**Conventions.** Heights are measured upward from the flat melt surface far from the crystal. Angles at the triple line, where crystal, melt and gas meet, are measured from the downward vertical and are positive outward. The melt surface leaves the triple line at angle $\alpha$, and the newly formed crystal side at angle $\beta$. A straight body has $\beta=0$; a widening shoulder has $\beta>0$. The melt has density $\rho$ and surface tension $\gamma$, $g$ is the acceleration of gravity, and

$$a=\sqrt{\frac{2\gamma}{\rho g}} .$$

**Premises.** The meniscus has its static shape at each moment, the gas pressure is uniform, and the melt surface extends far beyond the crystal. All angles satisfy $0\le\alpha\le\pi/2$.

## Problem 1: How high does the meniscus stand?

A crystal is so wide that its edge may be treated as straight. Find the height $h$ of the triple line as a function of $\alpha$.

### Solution

Let $x$ point outward from the edge and let $z(x)$ be the height of the melt surface. Just below the surface, the melt pressure is lower than the gas pressure by $\rho g z$. Surface tension balances this difference:

$$\gamma\,\frac{z''}{(1+z'^2)^{3/2}}=\rho g z .$$

Multiply by $z'$. Both sides are then derivatives:

$$\frac{d}{dx}\left[-\frac{\gamma}{\sqrt{1+z'^2}}\right]=\frac{d}{dx}\left[\frac{\rho g z^2}{2}\right].$$

Far away $z=0$ and $z'=0$, so integration gives

$$\frac{\rho g z^2}{2}=\gamma\left(1-\frac{1}{\sqrt{1+z'^2}}\right).$$

At the triple line the surface is inclined by $\pi/2-\alpha$ to the horizontal. Hence $1/\sqrt{1+z'^2}=\cos(\pi/2-\alpha)=\sin\alpha$, and

$$h(\alpha)=a\sqrt{1-\sin\alpha}.$$

A steeper melt surface, with smaller $\alpha$, therefore belongs to a higher triple line.

## Problem 2: What lift separates shoulder and body?

During growth, the melt surface and the new crystal side enclose a fixed growth angle $\alpha_0$, with $\alpha=\alpha_0+\beta$. Find the change in meniscus height from a shoulder at angle $\beta$ to a straight body.

### Solution

The shoulder has $\alpha=\alpha_0+\beta$, while the body has $\alpha=\alpha_0$. Problem 1 gives

$$h_{\rm s}=a\sqrt{1-\sin(\alpha_0+\beta)},\qquad h_{\rm b}=a\sqrt{1-\sin\alpha_0}.$$

The required lift is

$$\boxed{\Delta h=h_{\rm b}-h_{\rm s}=a\left[\sqrt{1-\sin\alpha_0}-\sqrt{1-\sin(\alpha_0+\beta)}\right]}$$

For $0\le\alpha\le\pi/2$, the identity $\sqrt{1-\sin\alpha}=\sqrt2\,\sin(\pi/4-\alpha/2)$ turns this into a product:

$$\Delta h=2\sqrt2\,a\,\cos\left(\frac{\pi}{4}-\frac{\alpha_0}{2}-\frac{\beta}{4}\right)\sin\frac{\beta}{4}.$$

For $\beta>0$ both factors are positive. The triple line must rise to end the shoulder.

## Problem 3: What does the round edge change?

A real edge is a circle of radius $R$. Bound the error that the straight-edge formula makes in $h$, for a meniscus that falls steadily outward.

### Solution

With $r$ the distance from the crystal axis, the surface has a second curvature:

$$\frac{z''}{(1+z'^2)^{3/2}}+\frac{z'}{r\sqrt{1+z'^2}}=\frac{2z}{a^2}.$$

Multiply by $z'$ and integrate from $R$ to infinity:

$$\frac{h^2}{a^2}=1-\sin\alpha-E,\qquad E=\int_R^\infty\frac{z'^2}{r\sqrt{1+z'^2}}\,dr .$$

The integrand is positive and at most $|z'|/R$, so $0\le E\le h/R$. Call the straight-edge height $h_0=a\sqrt{1-\sin\alpha}$. Then $h\le h_0$ and

$$h_0-h=\frac{a^2E}{h_0+h}\le\frac{a^2}{R}\,\frac{h}{h_0+h}\le\frac{a^2}{2R}.$$

The straight-edge formula overestimates each height by at most $a^2/(2R)$. In $\Delta h$ the two errors enter with opposite signs, so its error is at most $a^2/(2R)$ in magnitude, with $R$ the smaller of the two radii.

## Problem 4: How must the crystal be pulled?

The seed moves upward at the pull rate $v_{\rm p}$. The crystal lengthens downward at the triple line at the vertical growth rate $v_{\rm g}$. The melt level is held fixed. Which condition on the two rates produces the lift?

### Solution

Let the seed be at height $Z$ above the melt level, and let $L$ be the vertical distance from seed to triple line. Then $h=Z-L$, with $\dot Z=v_{\rm p}$ and $\dot L=v_{\rm g}$. Therefore

$$\dot h=v_{\rm p}-v_{\rm g},\qquad \boxed{\int_0^{t_1}(v_{\rm p}-v_{\rm g})\,dt=\Delta h}$$

where the turnover lasts from $0$ to $t_1$. If the two rates stay equal, $h$ and $\beta$ stay constant and the shoulder continues. Faster pulling and slower growth count equally in this integral.

Two pull programs show its use:

- **Constant excess** $w=v_{\rm p}-v_{\rm g}$: the duration is $t_1=\Delta h/w$.
- **Smooth pulse** $w\sin^2(\pi t/t_1)$: the integral is $wt_1/2$, so $t_1=2\Delta h/w$.

At the same peak excess, the smooth pulse takes twice as long. In both programs the excess must return to zero once the lift is complete, because the body needs a constant $h$.

## Problem 5: How much wider does the crystal become meanwhile?

Take constant $v_{\rm g}$ and constant excess $w$. Find the radius gained during turnover, using the straight-edge meniscus.

### Solution

In a time $dt$ the crystal side grows by a vertical length $v_{\rm g}\,dt$ at angle $\beta'$, where $\beta'$ is the momentary angle. The radius grows by $dR=v_{\rm g}\tan\beta'\,dt$. Since $dh=w\,dt$,

$$\Delta R=\frac{v_{\rm g}}{w}\int_{h_{\rm s}}^{h_{\rm b}}\tan\beta'\,dh .$$

The identity in Problem 2 gives $h=\sqrt2\,a\sin[\pi/4-(\alpha_0+\beta')/2]$. Its differential is

$$dh=-\frac{a}{\sqrt2}\cos\left(\frac{\pi}{4}-\frac{\alpha_0+\beta'}{2}\right)d\beta'.$$

As $h$ rises, $\beta'$ falls from $\beta$ to zero. Reversing the limits removes the minus sign:

$$\Delta R=\frac{v_{\rm g}}{w}\,\frac{a}{\sqrt2}\int_0^\beta\tan\beta'\,\cos\left(\frac{\pi}{4}-\frac{\alpha_0+\beta'}{2}\right)d\beta'.$$

The turnover must begin at the target radius minus $\Delta R$. Doubling $w$ at fixed $v_{\rm g}$ halves $\Delta R$, while $\Delta h$ stays the same.

## Problem 6: Turn over a nearly flat silicon shoulder

A silicon crystal is to reach a diameter of 300 mm from a shoulder at 75° to the vertical. Model the melt with these assumed values:

| Quantity | Assumed value |
|---|---|
| surface tension $\gamma$ | 0.8 N/m |
| melt density $\rho$ | 2500 kg/m³ |
| growth angle $\alpha_0$ | 11° |
| growth rate $v_{\rm g}$ | 0.01 mm/s |
| pull rate $v_{\rm p}$ during turnover | 0.02 mm/s |

Use $g=$ 9.81 m/s². Find the lift, the duration at constant excess and the diameter at which turnover must begin.

### Solution

**Lift.** The capillary length defined above is $a=$ 8.08 mm. At the shoulder, $\alpha_0+\beta=$ 86°, which lies within the permitted range. The two heights and their difference are:

| Quantity | Value |
|---|---|
| shoulder height $h_{\rm s}$ | 0.399 mm |
| body height $h_{\rm b}$ | 7.27 mm |
| lift $\Delta h$ | 6.87 mm |

The lift is 94.5 % of the body height: the nearly flat shoulder starts with a low meniscus, and the turnover must build most of the final height.

**Duration.** The excess pull rate is $w=v_{\rm p}-v_{\rm g}=$ 0.010 mm/s. It must act for

$$t_1=\frac{\Delta h}{w},$$

which is 687 s. After that, the pull rate returns to the growth rate.

**Starting diameter.** Numerical evaluation of the integral in Problem 5 gives $\Delta R=$ 7.47 mm. The pull rate must therefore be raised at a diameter of 285.1 mm. Waiting until the target diameter is reached would make the body too wide by $2\Delta R=$ 14.9 mm.

The diameter at which turnover must begin is plotted against the shoulder angle $\beta$ for three pull rates, with the target diameter fixed at 300 mm, the growth rate at 0.01 mm/s and the melt values as in the table. It falls ever more steeply below the target as the shoulder becomes flatter. At each angle, a lower pull rate during turnover requires an earlier start.

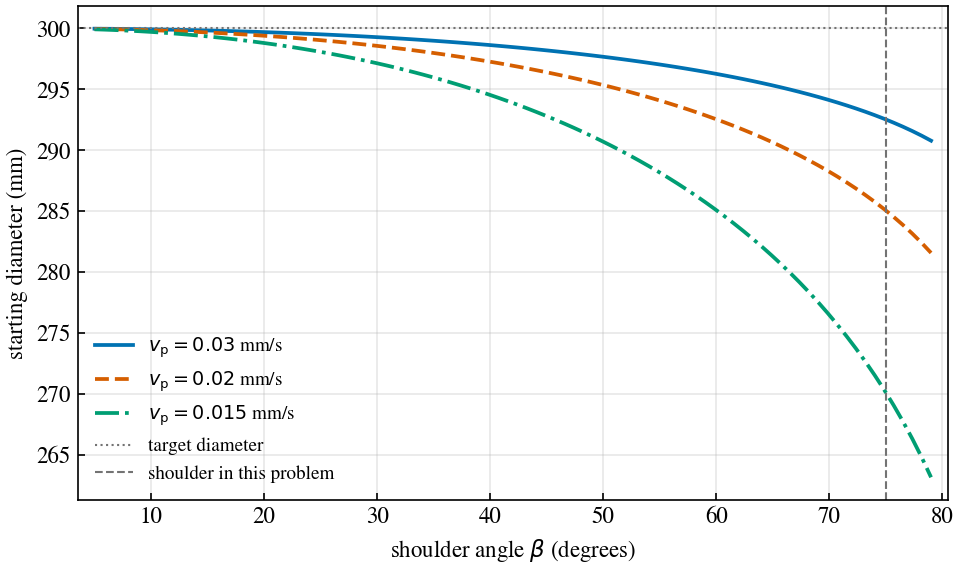

**Error from the round edge.** With the starting radius as the smaller radius, Problem 3 bounds the error in $\Delta h$ by 0.229 mm. This bound concerns the edge curvature alone; the heights and times above remain those of the model melt with its assumed values.